# Temperature maximum of adsorption-assisted HF attack on an oxide

## Problem

Hydrogen fluoride at a fixed partial pressure removes an oxide by way of an adsorbed layer. From the premises below:

- (a) find the HF coverage;
- (b) derive the apparent activation energy and the reaction order;
- (c) obtain the dilute and saturated limits;
- (d) decide when the rate has a maximum in temperature, and at what coverage;
- (e) find the temperature, height and width of the maximum;
- (f) extend the condition for a stationary rate to temperature-dependent prefactors and to fixed gas concentration;
- (g) bound the effect of HF consumption on the rate;
- (h) evaluate the results for a model quartz liner in low-pressure HF.

## Premises and conventions

Energies are molar, $R$ is the gas constant, and $T$ is the absolute temperature common to gas and wall. We write $\beta=1/(RT)$.

**P1. Gas.** HF is an ideal gas of single molecules. Its partial pressure $p>0$ at the wall is held fixed as $T$ changes, and neither transport nor consumption alters it. The reaction products leave at once and occupy no sites.

**P2. Sites.** The surface carries $N_s$ equivalent sites per unit area, and this number stays constant as the surface recedes. A site holds at most one undissociated HF molecule, and sites are occupied independently of one another. The coverage $q$ is the occupied fraction.

**P3. Exchange with the gas.** An empty site fills at the rate $k_ap$, with constant $k_a$, and an occupied site empties at the rate $k_d(T)$. The ratio of the two coefficients is

$$K(T)=\frac{k_a}{k_d}=K_0\,e^{H/(RT)}. \tag{1}$$

Here $K_0>0$ and $H>0$ are constants. The adsorption heat $H$ is counted positive when heat is released, so the enthalpy of adsorption is $-H$.

**P4. Surface reaction.** The model reaction is

$$\mathrm{SiO_2+4\,HF\rightarrow SiF_4+2\,H_2O}.$$

It is irreversible and draws its four HF molecules from the adsorbed layer. Its rate is set by one step that needs $m$ adsorbed molecules on a specified group of sites. The positive integer $m$ need not equal the stoichiometric number 4. By P2 the probability that all sites of a group are occupied is $q^m$. The number of SiO₂ units removed per unit area and time is therefore

$$r=N_s\,k(T)\,q^m,\qquad k(T)=A\,e^{-E/(RT)}. \tag{2}$$

The prefactor $A>0$ includes the number of groups per site. Both $A$ and the activation energy $E>0$ are constants.

**P5. Adsorption equilibrium.** The coverage is the stationary value set by adsorption and desorption, with consumption by the reaction left out of the site balance. Part (g) restores that term.

If the solid contains $N_V$ units of SiO₂ per volume, its surface recedes at the speed $v=r/N_V$. We take $N_V$ as constant, so $v$ and $r$ have the same dependence on $T$ and $p$.

The apparent activation energy and the reaction order in HF are defined by

$$E_{\rm app}=RT^2\left(\frac{\partial\ln r}{\partial T}\right)_p=-\left(\frac{\partial\ln r}{\partial\beta}\right)_p,\qquad n=\left(\frac{\partial\ln r}{\partial\ln p}\right)_T. \tag{3}$$

The two forms of $E_{\rm app}$ agree because $d\beta/dT=-1/(RT^2)$. The rate rises on heating where $E_{\rm app}>0$ and falls where $E_{\rm app}<0$. Logarithms of dimensional quantities are taken in fixed units, which drop out on differentiation.

## Solution

### (a) Coverage

By P2, P3 and P5, adsorption acts on the empty fraction $1-q$ and desorption on the occupied fraction $q$:

$$\frac{dq}{dt}=k_ap\,(1-q)-k_d\,q .$$

Setting the derivative to zero and dividing by $k_d$ gives $Kp\,(1-q)=q$. Solving for $q$ yields the Langmuir isotherm,

$$q=\frac{x}{1+x},\qquad x=Kp=K_0p\,e^{\beta H}. \tag{4}$$

It follows that $1-q=1/(1+x)$ and $x=q/(1-q)$. Differentiation with respect to $\ln x$ gives

$$\frac{dq}{d\ln x}=\frac{x}{(1+x)^2}=q(1-q),\qquad \frac{d\ln q}{d\ln x}=1-q. \tag{5}$$

Since $\ln x=\ln(K_0p)+\beta H$, the derivative of $\ln x$ with respect to $\beta$ at fixed $p$ is $H$. The chain rule then gives

$$\left(\frac{\partial q}{\partial\beta}\right)_p=Hq(1-q),\qquad \left(\frac{\partial q}{\partial T}\right)_p=-\frac{H\,q(1-q)}{RT^2}<0. \tag{6}$$

The coverage thus falls strictly on heating. As $T\to0$, $x$ grows without bound and $q\to1$. As $T\to\infty$, $x\to K_0p$ and the coverage tends to

$$q_\infty=\frac{K_0p}{1+K_0p}. \tag{7}$$

At fixed pressure the coverage therefore takes each value between $q_\infty$ and 1 at one temperature, and no value outside that interval.

### (b) Apparent activation energy and order

The logarithm of (2) is

$$\ln r=\ln(N_sA)-\beta E+m\ln q .$$

By (6), the derivative of $\ln q$ with respect to $\beta$ is $H(1-q)$. Hence

$$\left(\frac{\partial\ln r}{\partial\beta}\right)_p=-E+mH(1-q),$$

and definition (3) gives

$$\boxed{E_{\rm app}=E-mH(1-q)} \tag{8}$$

The first term is the gain in the rate constant on heating. The second is the loss of adsorbed reactant. It carries the factor $m$ because the rate contains $q^m$, and the factor $1-q$ because, by (5), the relative response of the coverage to $x$ equals the empty fraction.

At fixed temperature $k$ is constant and $d\ln x=d\ln p$. Equation (5) then gives the order:

$$n=m(1-q),\qquad\text{so that}\qquad E_{\rm app}=E-nH. \tag{9}$$

A plot of $E_{\rm app}$ against $n$ is therefore a straight line with intercept $E$ and slope $-H$, whether $n$ is varied through the temperature or through the pressure.

### (c) The two limits

**Dilute layer.** Equation (4) can be written $q=x(1-q)$. Inserting this in (2) and collecting the exponentials gives

$$r=r_{\rm dil}\,(1-q)^m,\qquad r_{\rm dil}=N_sA\,(K_0p)^m\exp\!\left(-\frac{E-mH}{RT}\right). \tag{10}$$

The dilute limit is $x\to0$, reached by letting $p\to0$ at fixed $T$. In this limit $q\to0$ and $r/r_{\rm dil}\to1$, and (8) and (9) become

$$\boxed{E_{\rm app}\to E-mH,\qquad n\to m} \tag{11}$$

At finite coverage, (8) shows that $E_{\rm app}$ exceeds its limit by $mHq$. Bernoulli's inequality, $(1-q)^m\ge1-mq$ for $m\ge1$ and $0\le q\le1$, bounds the rate:

$$1-mq\le\frac{r}{r_{\rm dil}}\le1 .$$

If $E<mH$, the dilute apparent activation energy is negative although the barrier $E$ is positive. On heating, the factor $K^m$ then falls by a greater ratio than $k$ rises.

**Saturated layer.** For $x\to\infty$ the coverage tends to 1, and

$$r\to N_sA\,e^{-E/(RT)},\qquad E_{\rm app}\to E,\qquad n\to0. \tag{12}$$

Each limiting law has a constant apparent activation energy, so neither has an isolated maximum. To locate one we need the full expression (8).

### (d) Existence and position of the maximum

Differentiating $\ln r$ a second time and using (6) gives

$$\left(\frac{\partial^2\ln r}{\partial\beta^2}\right)_p=-mH^2q(1-q)<0. \tag{13}$$

Thus $\ln r$ is a strictly concave function of $\beta$. It has at most one stationary point, and such a point is its global maximum. The logarithm is increasing and $\beta$ is a monotonic function of $T$, so the same point is the global maximum of $r(T)$.

The rate is stationary where $E_{\rm app}=0$. By (8) this requires $1-q=E/(mH)$. Marking values at the maximum with a star, we have

$$\boxed{q^*=1-\frac{E}{mH}} \tag{14}$$

The corresponding value of $x=q/(1-q)$ is

$$x^*=\frac{mH-E}{E}. \tag{15}$$

By part (a), the coverage $q^*$ is reached at a finite positive temperature if and only if $q_\infty<q^*<1$. The upper inequality holds because $E>0$. The lower one leads to three cases.

1. **$E\ge mH$.** Equation (8) gives $E_{\rm app}=(E-mH)+mHq>0$ at every temperature. The rate rises throughout and has no maximum.

2. **$E<mH$ and $K_0p<x^*$.** Since $x/(1+x)$ increases with $x$, we have $q_\infty<q^*$, and the coverage passes through $q^*$ at one temperature $T^*$. Below $T^*$ the coverage exceeds $q^*$ and $E_{\rm app}>0$. Above $T^*$ it is less than $q^*$ and $E_{\rm app}<0$. The rate peaks at $T^*$.

3. **$E<mH$ and $K_0p\ge x^*$.** Now $q>q_\infty\ge q^*$ at every temperature. Hence $E_{\rm app}>0$ throughout, and there is no maximum.

Under P1 to P5 a maximum therefore exists if and only if

$$E<mH\qquad\text{and}\qquad K_0p<\frac{mH-E}{E}. \tag{16}$$

The two conditions combine into $E\,(1+K_0p)<mH$. When they hold, the coverage at the maximum is fixed by the ratio $E/(mH)$ and is independent of $p$, $A$, $K_0$ and $N_s$.

### (e) Temperature, height and width

Throughout this part (16) is taken to hold. We abbreviate $\varepsilon=E/H$, so that $0<\varepsilon<m$, $q^*=(m-\varepsilon)/m$ and $x^*=(m-\varepsilon)/\varepsilon$.

**Temperature.** Setting $x=x^*$ in (4) gives $H/(RT^*)=\ln[x^*/(K_0p)]$, that is,

$$T^*=\frac{H}{R\,\ln\!\left[\dfrac{mH-E}{E\,K_0p}\right]}. \tag{17}$$

The logarithm is positive by (16). It decreases by one for each unit increase of $\ln p$, and therefore

$$\frac{dT^*}{d\ln p}=\frac{RT^{*2}}{H}>0,\qquad \frac{1}{T^*(p_2)}=\frac{1}{T^*(p_1)}-\frac{R}{H}\ln\frac{p_2}{p_1}, \tag{18}$$

for two pressures that both satisfy (16). Lowering the pressure moves the maximum to a lower temperature.

**Height.** From $e^{-H/(RT^*)}=K_0p/x^*$ we obtain $e^{-E/(RT^*)}=(K_0p/x^*)^{\varepsilon}$. Substitution in (2) gives

$$r^*=N_sA\left(\frac{K_0p}{x^*}\right)^{\varepsilon}(q^*)^m=N_sA\,(K_0p)^{\varepsilon}\,\frac{\varepsilon^{\varepsilon}\,(m-\varepsilon)^{m-\varepsilon}}{m^m}. \tag{19}$$

The peak rate is proportional to $p^{E/H}$. This exponent equals the order at the maximum, which by (9) and (14) is $n^*=m(1-q^*)=E/H$. The two agree because the shift of $T^*$ with pressure contributes to $d\ln r^*/d\ln p$ through the factor $\partial\ln r/\partial T$, which vanishes at $T^*$.

**Curvature.** At the maximum, (14) turns the right side of (13) into $-E(mH-E)/m$. The first derivative vanishes there, so the second derivative with respect to $T$ follows on multiplying by $(d\beta/dT)^2=1/(R^2T^{*4})$. Taylor's theorem gives

$$\ln\frac{r}{r^*}=-\frac{(T-T^*)^2}{2\sigma^2}+O\!\left((T-T^*)^3\right),\qquad \sigma=RT^{*2}\sqrt{\frac{m}{E\,(mH-E)}}. \tag{20}$$

**Full shape.** Introduce $y=x/x^*=e^{H(\beta-\beta^*)}$, which exceeds 1 on the cold side of the maximum. The two factors of the rate become

$$\frac{k}{k^*}=e^{-E(\beta-\beta^*)}=y^{-\varepsilon},\qquad \frac{q}{q^*}=\frac{y\,(1+x^*)}{1+x^*y}=\frac{y}{1-q^*+q^*y}.$$

The last step uses $1/(1+x^*)=1-q^*$ and $x^*/(1+x^*)=q^*$. Multiplying the first ratio by the $m$th power of the second gives

$$\frac{r}{r^*}=\frac{y^{\,m-\varepsilon}}{\left(1-q^*+q^*y\right)^m}. \tag{21}$$

The right side depends on pressure through $y$ alone. A change of pressure therefore translates the curve of $\ln r$ against $\beta$ without changing its shape.

The right side of (21) tends to zero for $y\to0$ and for $y\to\infty$, and has its single maximum, equal to 1, at $y=1$. It therefore equals $1/2$ at two points, $y_c>1$ on the cold side and $y_h<1$ on the hot side. By the definition of $y$, the temperatures of half the peak rate are given by

$$\frac{1}{T_{c,h}}=\frac{1}{T^*}+\frac{R}{H}\ln y_{c,h}. \tag{22}$$

The hot point lies at a finite temperature provided that $y_h>K_0p/x^*$, the value that $y$ approaches as $T\to\infty$.

### (f) Other temperature dependences

**Temperature-dependent prefactors.** Replace the exponential laws in (1) and (2) by any positive differentiable functions $K(T)$ and $k(T)$, and define

$$E(T)=RT^2\,\frac{d\ln k}{dT},\qquad H(T)=-RT^2\,\frac{d\ln K}{dT}.$$

The isotherm $q=Kp/(1+Kp)$ and equation (5) do not depend on the form of $K(T)$. Differentiating $\ln r=\ln N_s+\ln k+m\ln q$ at fixed $p$ therefore gives

$$E_{\rm app}=E(T)-m\,H(T)\,(1-q). \tag{23}$$

Where $H(T)\ne0$, a stationary point satisfies (14) with $E$ and $H$ evaluated at that point. For $k\propto T^{\lambda}e^{-E_0/(RT)}$ and $K\propto T^{-\mu}e^{H_0/(RT)}$, with constant $\lambda$, $\mu$, $E_0$ and $H_0$, the definitions give $E(T)=E_0+\lambda RT$ and $H(T)=H_0+\mu RT$.

**Fixed concentration.** Return to constant $E$ and $H$, but hold the molar gas concentration $C$ fixed in place of the pressure. The ideal-gas law gives $x=KCRT$, so that

$$\left(\frac{\partial\ln x}{\partial T}\right)_C=-\frac{H}{RT^2}+\frac1T=-\frac{H-RT}{RT^2}.$$

With (5) this leads to

$$RT^2\left(\frac{\partial\ln r}{\partial T}\right)_C=E-m\,(H-RT)(1-q). \tag{24}$$

At fixed concentration the condition for a stationary rate is thus (14) with $H$ replaced by $H-RT$. The remaining parts use fixed pressure and constant $E$ and $H$.

### (g) Effect of consumption

Keep P1 to P4 and condition (16), and drop P5. Each SiO₂ unit removed takes four molecules from the layer, so the stationary coverage $q_s$ obeys

$$k_ap\,(1-q_s)-k_d\,q_s-4k\,q_s^m=0. \tag{25}$$

The left side decreases strictly with $q_s$. It is positive at $q_s=0$ and negative at the equilibrium coverage $q$ of (4), where the first two terms cancel. There is therefore one root, and it satisfies $0<q_s<q$.

Equation (4) is equivalent to $k_ap+k_d=k_ap/q$. Using this in (25) and dividing by $k_ap$ gives

$$1-\frac{q_s}{q}=\frac{4k\,q_s^m}{k_ap}<\frac{4k\,q^m}{k_ap}=\frac{4r}{N_sk_ap}.$$

The equilibrium rate $r$ does not exceed $r^*$. At every temperature the relative loss of coverage is therefore less than

$$\delta=\frac{4r^*}{N_sk_ap}. \tag{26}$$

The rate with consumption is $r_s=N_sk\,q_s^m$, so $r_s/r=(q_s/q)^m$. For $\delta<1$, Bernoulli's inequality gives

$$1-m\delta<\frac{r_s}{r}<1. \tag{27}$$

### (h) Numerical illustration: a warm quartz liner

A quartz liner is exposed to HF at the partial pressure $p$ = 100 Pa. The kinetic parameters in the table are assumed, and the results that follow belong to this model, not to quartz as a material.

| Assumed parameter | Value |
|---|---|
| Molecules in the rate-setting step, $m$ | 2 |
| Activation energy, $E$ | 40 kJ/mol |
| Adsorption heat, $H$ | 50 kJ/mol |
| Reaction prefactor, $A$ | 10⁶ s⁻¹ |
| Adsorption prefactor, $K_0$ | 5 × 10⁻¹⁰ Pa⁻¹ |
| Adsorption coefficient, $k_a$ | 1000 Pa⁻¹ s⁻¹ |
| Site density, $N_s$ | 5 × 10¹⁴ cm⁻² |

The liner is taken to be crystalline α-quartz, with the compiled lattice constants $a$ = 4.9137 Å and $c$ = 5.4047 Å at 298 K (Sutter 2016). We assume a hexagonal cell holding $Z$ = 3 units of SiO₂, with the same dimensions at all temperatures. Its volume is $V=(\sqrt3/2)\,a^2c$ = 113.0 Å³, which gives $N_V=Z/V$ = 2.65 × 10²² cm⁻³.

**Step 1: existence.** The product $mH$ = 100 kJ/mol exceeds $E$. Equation (15) gives $x^*$ = 1.50, which exceeds $K_0p$ = 5.00 × 10⁻⁸. Both conditions (16) hold, so the rate has a maximum.

**Step 2: position.** By (14) the coverage at the maximum is $q^*$ = 0.600. The logarithm in (17) equals 17.22, and $H/R$ = 6014 K. Their quotient is $T^*$ = 349.3 K.

**Step 3: height.** With $\varepsilon$ = 0.800, equation (19) gives $r^*$ = 1.88 × 10¹⁴ cm⁻² s⁻¹. The surface then recedes at $v^*=r^*/N_V$ = 0.0707 nm/s.

**Step 4: course of the rate.** Equations (2), (4), (8) and (9) give the following values.

| $T$ (K) | $q$ | $k$ (s⁻¹) | $v$ (nm/s) | $n$ | $E_{\rm app}$ (kJ/mol) |
|---|---|---|---|---|---|
| 300 | 0.962 | 0.109 | 0.0189 | 0.0758 | 36.2 |
| 325 | 0.845 | 0.373 | 0.0501 | 0.311 | 24.5 |
| 349 | 0.600 | 1.04 | 0.0707 | 0.800 | 0 |
| 400 | 0.145 | 5.98 | 0.0236 | 1.71 | −45.5 |
| 500 | 0.00829 | 66.3 | 8.58 × 10⁻⁴ | 1.98 | −59.2 |

Between $T^*$ and 500 K the rate constant rises by a factor of 63.5, while $q^m$ falls by a factor of 5230. The attack therefore slows by a factor of 82.4. The dilute limit (11) of the apparent activation energy is $E-mH$ = −60 kJ/mol, and the value at 500 K lies above it by $mHq$ = 0.83 kJ/mol.

**Step 5: width.** Equation (20) gives $\sigma$ = 29.3 K. The right side of (21) equals $1/2$ at $y_c$ = 6.74 and at $y_h$ = 0.182, and the latter exceeds $K_0p/x^*$. By (22), the rate is at least half its peak value from $T_c$ = 314 K to $T_h$ = 388 K.

**Step 6: pressure.** At the lower pressure of 10 Pa, equation (18) places the maximum at 308 K. By (19) its height is multiplied by 0.158, to 0.0112 nm/s, while the coverage at the maximum stays at 0.600.

The recession speed rises along the saturated law (12) on the cold side, passes through its maximum, and falls toward the dilute law (10) on the hot side. The figure shows $v(T)$ for the assumed parameters at 100 Pa and 10 Pa, with the dilute law drawn for the higher pressure only. Both maxima, at 349 K and 308 K respectively, lie on the curve $v=N_sk(T)\,(q^*)^m/N_V$, because $q^*$ does not depend on pressure.

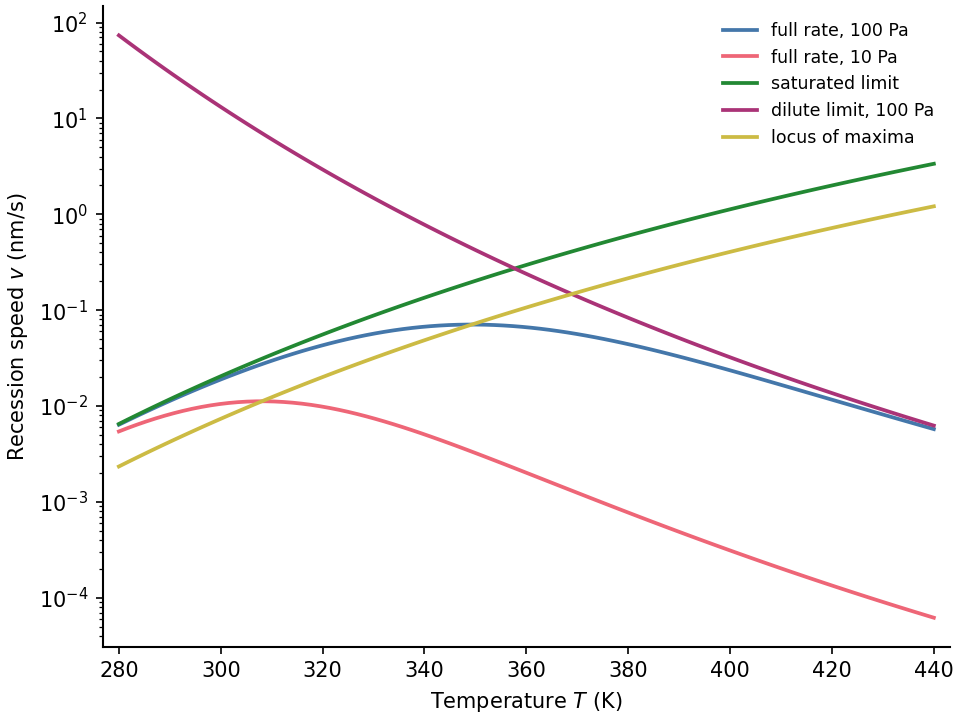

**Step 7: consumption.** At 100 Pa, equation (26) gives $\delta$ = 1.5 × 10⁻⁵. By (27), consumption of adsorbed HF lowers the rate at any temperature by a fraction less than $m\delta$, which is 3.0 × 10⁻⁵.

**Answer.** At 100 Pa the model liner is attacked fastest at $T^*$ = 349 K, where the coverage is 0.600 and the surface recedes at 0.0707 nm/s.